# The diagonal Born–Oppenheimer correction and its peak at an avoided crossing

## Problem 1. The diagonal correction

Nuclei $A$ with masses $M_A$ and positions $\mathbf R_A$ move together with the electrons under the nonrelativistic Hamiltonian

$$H_{\rm tot}=-\sum_A\frac{\hbar^2}{2M_A}\nabla_A^2+H .$$

The electronic Hamiltonian $H$ contains the kinetic energy of the electrons and all potential energies, and it depends on the nuclear positions as parameters. The gradient $\nabla_A$ is taken at fixed laboratory coordinates of the electrons, and brackets denote integration over the electronic coordinates. The premises are:

- $H$ is real. Its eigenstates, $H|n\rangle=E_n|n\rangle$, are chosen real and form a complete orthonormal set. Sums over $n$ include an integral over any continuum.
- The state of interest, $|0\rangle$, need not be the lowest. It is nondegenerate and twice differentiable with respect to the nuclear positions in the region considered.

Restrict the total wave function to the product $\Psi=\chi\,|0\rangle$, where $\chi$ is a function of the nuclear positions. Project the Schrödinger equation on $|0\rangle$ and find the potential in which the nuclei move.

**Solution.** Write $|\nabla_A0\rangle$ for the gradient of $|0\rangle$. The product rule gives

$$\nabla_A^2\Psi=(\nabla_A^2\chi)\,|0\rangle+2\,\nabla_A\chi\cdot|\nabla_A0\rangle+\chi\,|\nabla_A^20\rangle .$$

Differentiating $\langle0|0\rangle=1$ for a real state gives $\langle0|\nabla_A0\rangle=0$, so the middle term drops out of the projection. Differentiating once more gives

$$\langle0|\nabla_A^20\rangle=-\langle\nabla_A0|\nabla_A0\rangle ,$$

where the bracket on the right includes the scalar product of the two gradients. The condition $\langle0|(H_{\rm tot}-E)\Psi\rangle=0$ becomes

$$\left[-\sum_A\frac{\hbar^2}{2M_A}\nabla_A^2+E_0+W\right]\chi=E\chi ,$$

with

$$W\equiv E_{\rm DBOC}=\sum_A\frac{\hbar^2}{2M_A}\langle\nabla_A0|\nabla_A0\rangle . \tag{1}$$

The nuclei move in the potential $E_0+W$. The term $W$ is the diagonal Born–Oppenheimer correction (DBOC). It is a sum of squared norms with positive coefficients, so $W\ge0$. Since $H$ does not contain the nuclear masses, the contribution of each nucleus is inversely proportional to its mass.

## Problem 2. The sum over states

(a) Express $W$ through matrix elements of $\nabla_AH$ and electronic energy differences.

(b) In one dimension, an electron of mass $m$ at $r$ is bound to a single nucleus of mass $M$ at $X$ by

$$H=\frac{p^2}{2m}+\frac12m\omega^2(r-X)^2 .$$

Evaluate the sum for the ground state. Compare $E_0+W$ with the ground-state energy of the two-body problem at zero total momentum.

**Solution.** (a) The gradient of $H|0\rangle=E_0|0\rangle$ is

$$(\nabla_AH)|0\rangle+H|\nabla_A0\rangle=(\nabla_AE_0)|0\rangle+E_0|\nabla_A0\rangle .$$

Project on a state $\langle n|$ with $n\ne0$. Orthogonality removes the first term on the right, and $\langle n|H=E_n\langle n|$. Because $|0\rangle$ is nondegenerate, we may divide by $E_0-E_n$:

$$\langle n|\nabla_A0\rangle=\frac{\langle n|\nabla_AH|0\rangle}{E_0-E_n},\qquad n\ne0 . \tag{2}$$

Now insert $\sum_n|n\rangle\langle n|=1$ between the two gradients in (1). The term $n=0$ vanishes by Problem 1, and the others follow from (2):

$$\boxed{W=\sum_A\frac{\hbar^2}{2M_A}\sum_{n\ne0}\frac{|\langle n|\nabla_AH|0\rangle|^2}{(E_n-E_0)^2}} \tag{3}$$

The denominators are squared, so states below $E_0$ and states above it both make nonnegative contributions.

(b) Here $\partial H/\partial X=-m\omega^2(r-X)$. The oscillator coordinate $r-X$ connects the ground state to the single state $n=1$, with matrix element $\sqrt{\hbar/2m\omega}$, and $E_1-E_0=\hbar\omega$. Equation (3) gives

$$W=\frac{\hbar^2}{2M}\,\frac{m^2\omega^4\,\hbar/(2m\omega)}{\hbar^2\omega^2}=\frac{m}{M}\,\frac{\hbar\omega}{4}.$$

In the two-body problem the relative coordinate has the force constant $m\omega^2$ and the reduced mass $mM/(m+M)$. At zero total momentum its ground-state energy is

$$\frac{\hbar\omega}{2}\sqrt{1+\frac mM}=\frac{\hbar\omega}{2}+\frac mM\,\frac{\hbar\omega}{4}+O\!\left(\frac{m^2}{M^2}\right).$$

Thus $E_0+W$ reproduces the energy of this system through first order in $m/M$.

## Problem 3. Two states of a diatomic molecule

Two nuclei with masses $M_1$ and $M_2$ are a distance $R=|\mathbf R_1-\mathbf R_2|$ apart. Define a model whose electronic space is spanned by two orthonormal diabatic states $|a\rangle$ and $|b\rangle$. The derivatives of these two states with respect to the nuclear positions are set to zero. In this basis

$$H=\begin{pmatrix}H_a(R)&V\\V&H_b(R)\end{pmatrix},$$

where the coupling $V>0$ is constant. Write $D=H_a-H_b$ and $\bar H=(H_a+H_b)/2$, and let a prime denote $d/dR$.

(a) Find the adiabatic energies and states.

(b) Evaluate (3) for each of the two states.

(c) Obtain the same result from (1) by differentiating the states.

**Solution.** (a) Define the gap $G$ and the mixing angle $\theta$, with $0<\theta<\pi/2$, by

$$G=\sqrt{D^2+4{}V^2},\qquad \cos2\theta=\frac DG,\qquad \sin2\theta=\frac{2{}V}{G}.$$

The Hamiltonian is then

$$H=\bar H\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac G2\begin{pmatrix}\cos2\theta&\sin2\theta\\\sin2\theta&-\cos2\theta\end{pmatrix}.$$

Its eigenvalues are $E_\pm=\bar H\pm G/2$, and its eigenstates are

$$|+\rangle=\cos\theta\,|a\rangle+\sin\theta\,|b\rangle,\qquad |-\rangle=-\sin\theta\,|a\rangle+\cos\theta\,|b\rangle .$$

Since $G\ge2{}V>0$, both states are nondegenerate at every $R$. The weight of $|a\rangle$ in the lower state is

$$P_a=\sin^2\theta=\frac12\left(1-\frac DG\right). \tag{4}$$

(b) Let $\mathbf e=(\mathbf R_1-\mathbf R_2)/R$. The matrix $H$ depends on the nuclear positions through $R$, so $\nabla_1H=\mathbf e\,H'$ and $\nabla_2H=-\mathbf e\,H'$. Both nuclei have the same squared matrix element in (3), and their prefactors add:

$$\frac{\hbar^2}{2M_1}+\frac{\hbar^2}{2M_2}=\frac{\hbar^2}{2\mu},\qquad \mu=\frac{M_1M_2}{M_1+M_2}.$$

Nucleus $A$ therefore supplies the fraction $\mu/M_A$ of the correction.

Because $V$ is constant, $H'$ is the sum of $\bar H'$ times the unit matrix and $(D'/2)\,\mathrm{diag}(1,-1)$. The unit matrix does not connect orthogonal states, so

$$\langle+|H'|-\rangle=-D'\sin\theta\cos\theta=-\frac{VD'}{G}.$$

For either state the sum (3) has one term, with this matrix element and the denominator $G^2$:

$$W_+=W_-=\frac{\hbar^2}{2\mu}\left[\frac{VD'}{D^2+4{}V^2}\right]^2 . \tag{5}$$

The two states have the same correction, written $W$ from here on. It is independent of $\bar H$.

(c) Differentiating $\cot2\theta=D/2{}V$ gives $-2\theta'/\sin^22\theta=D'/2{}V$, or

$$\theta'=-\frac{VD'}{D^2+4{}V^2}. \tag{6}$$

The derivatives of the states are

$$\frac{d}{dR}|+\rangle=\theta'\,|-\rangle,\qquad \frac{d}{dR}|-\rangle=-\theta'\,|+\rangle . \tag{7}$$

Both have the squared norm $\theta'^2$. Equation (1) gives $W=\hbar^2\theta'^2/2\mu$, which is (5). The sign also agrees with (2), since $\langle+|H'|-\rangle/(E_--E_+)=VD'/G^2=-\theta'$.

## Problem 4. The peak for linear diabats

Let $H_a$ and $H_b$ be linear functions of $R$ that cross at $R_c$. With $x=R-R_c$ their difference is $D=Fx$, where $F>0$ is the difference of their slopes. In integrals, let $x$ run over the whole real axis.

(a) Find $W(x)$, its maximum and its full width at half maximum.

(b) Find the total change of $\theta$ and the area under $W(x)$.

(c) Examine the limit $V\to0$ at fixed $F$ and $\mu$.

**Solution.** (a) With $D=Fx$ and $D'=F$, equation (5) becomes

$$\boxed{W(x)=\frac{\hbar^2}{2\mu}\left[\frac{VF}{F^2x^2+4{}V^2}\right]^2} \tag{8}$$

The denominator is smallest at $x=0$, where the bracket equals $F/4{}V$. For both states the maximum is therefore

$$\boxed{W_{\max}=\frac{\hbar^2F^2}{32\,\mu V^2}} \tag{9}$$

Introduce the length $w=2{}V/F$, the distance from the crossing at which $|D|=2{}V$. Then

$$\theta'=-\frac{w/2}{x^2+w^2},\qquad W=\frac{W_{\max}}{(1+x^2/w^2)^2},\qquad W_{\max}=\frac{\hbar^2}{8\mu w^2}. \tag{10}$$

The magnitude of $\theta'$ is a Lorentzian of half width $w$, and $W$ is a squared Lorentzian. It falls to half its maximum where $1+x^2/w^2=\sqrt2$, so its full width at half maximum is

$$\Gamma=2w\sqrt{\sqrt2-1}. \tag{11}$$

(b) Substitute $t=x/w$. The integral of $(1+t^2)^{-1}$ over the real axis is $\pi$, which gives

$$\int_{-\infty}^{\infty}\theta'\,dx=-\frac\pi2 .$$

The angle falls from $\pi/2$ to $0$ whatever the values of $V$ and $F$. By (4), the lower state changes from the character of $|a\rangle$ at large negative $x$ to that of $|b\rangle$ at large positive $x$.

The integral of $(1+t^2)^{-2}$ over the real axis is $\pi/2$, which gives the area

$$S=\int_{-\infty}^{\infty}W\,dx=\frac\pi2\,wW_{\max}=\frac{\pi\hbar^2F}{32\,\mu V}. \tag{12}$$

(c) At fixed $x\ne0$, equation (8) approaches $\hbar^2V^2/(2\mu F^2x^4)$ and tends to zero. The width shrinks in proportion to $V$, the height grows as $V^{-2}$, and the area grows as $V^{-1}$. The same rotation by $\pi/2$ takes place over a shrinking interval, and the integral of its squared rate diverges. At $V=0$ the two states are degenerate at $x=0$, so the premise of nondegeneracy restricts (8) to $V>0$.

## Problem 5. The corrected curves and the coupling between them

Keep the linear model. Take zero total momentum and zero rotational angular momentum, and absorb a factor $R$ into the radial amplitudes, so that the nuclear kinetic operator is $-(\hbar^2/2\mu)\,d^2/dx^2$.

(a) Derive the coupled equations for $\Psi=\chi_+|+\rangle+\chi_-|-\rangle$.

(b) Find the separation of the corrected curves $U_\pm=E_\pm+W$ and their curvatures at $x=0$.

(c) Apply the off-diagonal operator found in (a) to a wave $e^{ikx}$ of kinetic energy $K=\hbar^2k^2/2\mu$, with $k>0$. Compare the magnitude of the result at $x=0$ with $W_{\max}$ and with the gap.

**Solution.** (a) By (7),

$$\Psi'=(\chi_+'-\theta'\chi_-)\,|+\rangle+(\chi_-'+\theta'\chi_+)\,|-\rangle .$$

A second differentiation gives the components

$$\langle\pm|\Psi''\rangle=\chi_\pm''-\theta'^2\chi_\pm\mp\left(2\theta'\chi_\mp'+\theta''\chi_\mp\right).$$

The Schrödinger equation of the model is therefore the pair

$$\left[-\frac{\hbar^2}{2\mu}\frac{d^2}{dx^2}+E_\pm+W-E\right]\chi_\pm=\mp\frac{\hbar^2}{2\mu}\left(2\theta'\frac{d}{dx}+\theta''\right)\chi_\mp . \tag{13}$$

The DBOC is the diagonal term that the rotation of the basis adds to the kinetic operator. The right side is the non-adiabatic coupling, and omitting it returns the single-state equation of Problem 1.

(b) Since both states receive the same $W$, the separation is $U_+-U_-=G$ at every $x$. Its minimum remains $2{}V$.

Expanding about the crossing gives

$$\frac G2=V\left(1+\frac{x^2}{2w^2}\right)+O(x^4),\qquad W=W_{\max}\left(1-\frac{2x^2}{w^2}\right)+O(x^4).$$

The mean $\bar H$ is linear and has no curvature. Hence

$$U_\pm''(0)=\pm\frac{V}{w^2}-\frac{4{}W_{\max}}{w^2}=\pm\frac{F^2}{4{}V}\,(1\mp8\epsilon), \tag{14}$$

where

$$\epsilon=\frac{W_{\max}}{2{}V}=\frac{\hbar^2F^2}{64\,\mu V^3} \tag{15}$$

is the ratio of the peak to the minimum gap. The correction lowers the curvature of the upper curve by the fraction $8\epsilon$. It raises the magnitude of the negative curvature of the lower curve by the same fraction. We can write $8\epsilon=(V_*/V)^3$ with

$$V_*=\left(\frac{\hbar^2F^2}{8\mu}\right)^{1/3}. \tag{16}$$

For $V<V_*$ the curvature of the corrected upper curve at the crossing is negative.

(c) By (10), $\theta''(0)=0$ and $|\theta'(0)|=F/4{}V$. The right side of (13), applied to $e^{ikx}$, has at $x=0$ the magnitude

$$\Lambda=\frac{\hbar^2k}{\mu}\,\frac{F}{4{}V}=2\sqrt{KW_{\max}}. \tag{17}$$

It exceeds $W_{\max}$ when $K>W_{\max}/4$. Its ratio to the minimum gap is $\Lambda/2{}V=\sqrt{KW_{\max}}/V$. This ratio depends on the nuclear kinetic energy, whereas $\epsilon$ is fixed by $F$, $V$ and $\mu$.

## Problem 6. An ionic curve crossing a covalent curve

In the model of Problem 3, let $|a\rangle$ be a pair of point ions with charges $\pm e$, and let $|b\rangle$ be a pair of neutral atoms with a flat potential:

$$H_a=\Delta-\frac{e^2}{4\pi\varepsilon_0R},\qquad H_b=0 .$$

Here $\Delta>0$ is the energy of the separated ions above that of the separated atoms.

(a) Find the crossing distance $R_c$ and the slope difference $F$ there.

(b) Find $W(R)$ without linearising $H_a$, and compare its peak with (9).

**Solution.** (a) The diabats cross where $H_a=0$, so that

$$\Delta=\frac{e^2}{4\pi\varepsilon_0R_c},\qquad F=D'(R_c)=\frac{e^2}{4\pi\varepsilon_0R_c^2}=\frac{\Delta}{R_c}. \tag{18}$$

(b) Now $D=\Delta\,(R-R_c)/R$ and $D'=\Delta R_c/R^2$. Substituting in (6) and multiplying numerator and denominator by $R^2$ gives

$$\theta'=-\frac{V\Delta R_c}{\Delta^2(R-R_c)^2+4{}V^2R^2}.$$

The denominator is quadratic in $R$. Define

$$s=\frac{2{}V}{\Delta}=\frac{w}{R_c},\qquad R_p=\frac{R_c}{1+s^2},\qquad w_p=\frac{w}{1+s^2}. \tag{19}$$

Completing the square turns the denominator into $\Delta^2(1+s^2)\left[(R-R_p)^2+w_p^2\right]$. Since $VR_c/\Delta=w/2$, we obtain

$$\theta'=-\frac{w_p/2}{(R-R_p)^2+w_p^2}.$$

This has the form (10), with a new centre and a new width. The correction for the Coulomb diabat is

$$W_{\rm C}(R)=\frac{(1+s^2)^2\,W_{\max}}{\left[1+(R-R_p)^2/w_p^2\right]^2}. \tag{20}$$

The peak is again a squared Lorentzian, common to both states. It is higher than (9) by the factor $(1+s^2)^2$ and narrower by the factor $1+s^2$. Its centre lies inside the crossing by $R_c\,s^2/(1+s^2)$, while the minimum of the gap stays at $R_c$.

## Problem 7. A model of the NaI crossing

Apply Problem 6 to the crossing of the ionic curve $\mathrm{Na^+I^-}$ with the covalent curve of neutral Na and I. The model has two assumed parameters: a crossing distance $R_c$ of 7 Å and a constant coupling $V$ of 50 meV. For the masses of the two centres take 22.99 amu (Na) and 126.9 amu (I). All results below belong to this two-state model.

(a) For the linearised diabats, find the height, width and area of the DBOC peak, and the share that each nucleus contributes.

(b) Find the changes produced by the full Coulomb diabat. Tabulate both forms of the correction at $x=0$, $\pm w$ and $\pm2w$.

(c) Find the effect of the DBOC on the curvatures. Compare the peak with the gap, and with the off-diagonal term for a kinetic energy $K$ of 0.5 eV at the crossing.

**Solution.** (a) The reduced mass $\mu$ is 19.46 amu. Equation (18) gives an asymptotic separation $\Delta$ of 2.06 eV and a slope difference $F$ of 0.294 eV/Å. The length $w=2{}V/F$ is 0.340 Å, and $|\theta'|$ at the crossing is $F/4{}V$, or 1.47 Å⁻¹.

Inserting (18) in (9) expresses the peak through the parameters of the model:

$$W_{\max}=\frac{\hbar^2}{32\,\mu V^2}\left(\frac{e^2}{4\pi\varepsilon_0R_c^2}\right)^2 .$$

Its value is **0.232 meV**, which corresponds to a wavenumber $W_{\max}/hc$ of 1.87 cm⁻¹. By (11) the full width at half maximum is 0.438 Å, and by (12) the area is 0.124 meV Å. The peak scales as $V^{-2}R_c^{-4}$, so halving the assumed coupling would multiply it by four and halve its width.

The peak grows taller and narrower as the coupling weakens, while its centre stays at the crossing. The figure shows (8) against $R=R_c+x$ for the assumed $V$ of 50 meV and for half and twice that value, with $R_c$ fixed at 7 Å and with $F$ and $\mu$ as above. The height rises from 0.0580 meV at the strongest coupling to 0.927 meV at the weakest, because the same rotation of the states by $\pi/2$ takes place over a shorter interval.

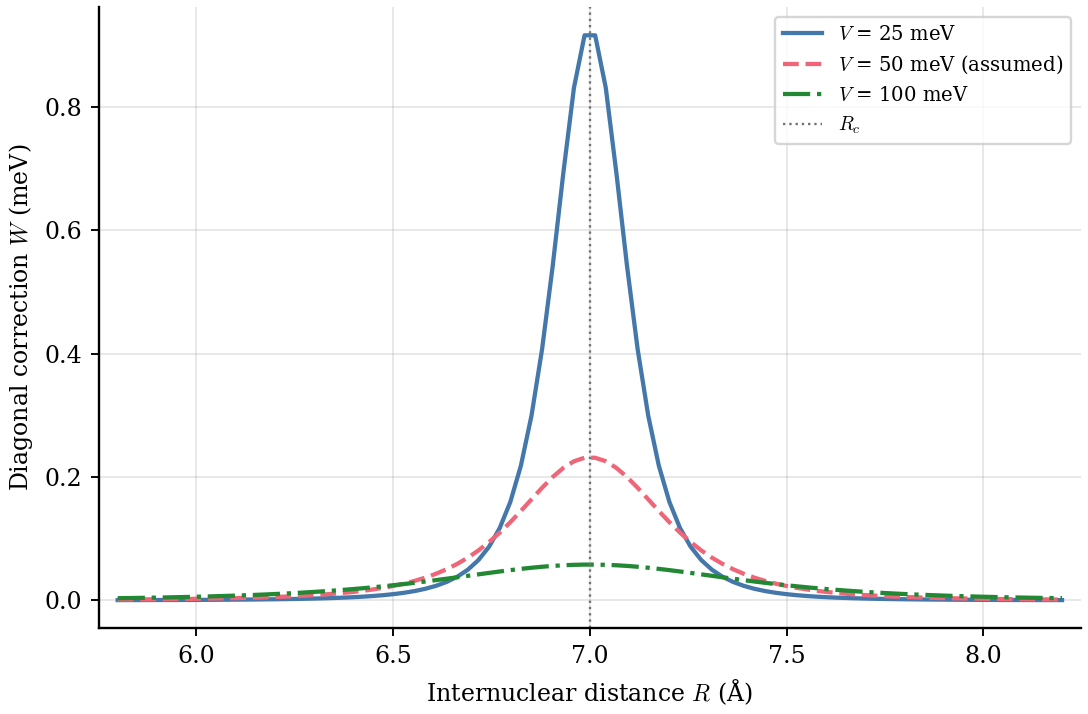

The shares $\mu/M_A$ are 84.7 % for sodium and 15.3 % for iodine.

(b) The parameter $s$ of (19) is 0.0486. The maximum of (20) lies at 6.983 Å, which is 0.0165 Å inside the crossing. Its height is 0.233 meV, or 0.47 % above the linear result.

In the table, the gap and the ionic weight (4) of the lower state are those of the Coulomb diabat. The last two columns follow from (8) and (20).

| $x$ | $R$ (Å) | $G$ (eV) | $P_a$ | $W$, linear (meV) | $W_{\rm C}$ (meV) |
|---|---|---|---|---|---|
| $-2w$ | 6.32 | 0.243 | 0.956 | 0.00927 | 0.0100 |
| $-w$ | 6.66 | 0.145 | 0.862 | 0.0580 | 0.0639 |
| $0$ | 7 | 0.100 | 0.500 | 0.232 | 0.232 |
| $w$ | 7.34 | 0.138 | 0.155 | 0.0580 | 0.0526 |
| $2w$ | 7.68 | 0.208 | 0.0616 | 0.00927 | 0.00856 |

The two forms coincide at $R_c$, where they have the same $D$ and $D'$. Across the tabulated range the lower state changes from mainly ionic to mainly covalent.

(c) Equation (16) gives a threshold $V_*$ of 13.2 meV. The assumed coupling is larger, so the corrected upper curve keeps a positive curvature at the crossing. In the linear model the uncorrected curvatures have the magnitude $F^2/4{}V$, or 0.432 eV/Å². By (14), the DBOC lowers that of the upper curve and raises that of the lower curve by 1.85 %.

By (15), the peak is 0.232 % of the minimum gap of 100 meV. At the given kinetic energy, (17) gives an off-diagonal magnitude $\Lambda$ of 21.5 meV. This is 92.9 times the peak and 0.215 times the gap, so at this energy the coupling between the two states is larger than the diagonal correction to either.

In the linearised NaI model, the DBOC thus adds to both adiabatic curves the same peak, 0.232 meV high and 0.438 Å wide at half maximum, centred at 7 Å, and it leaves their separation unchanged.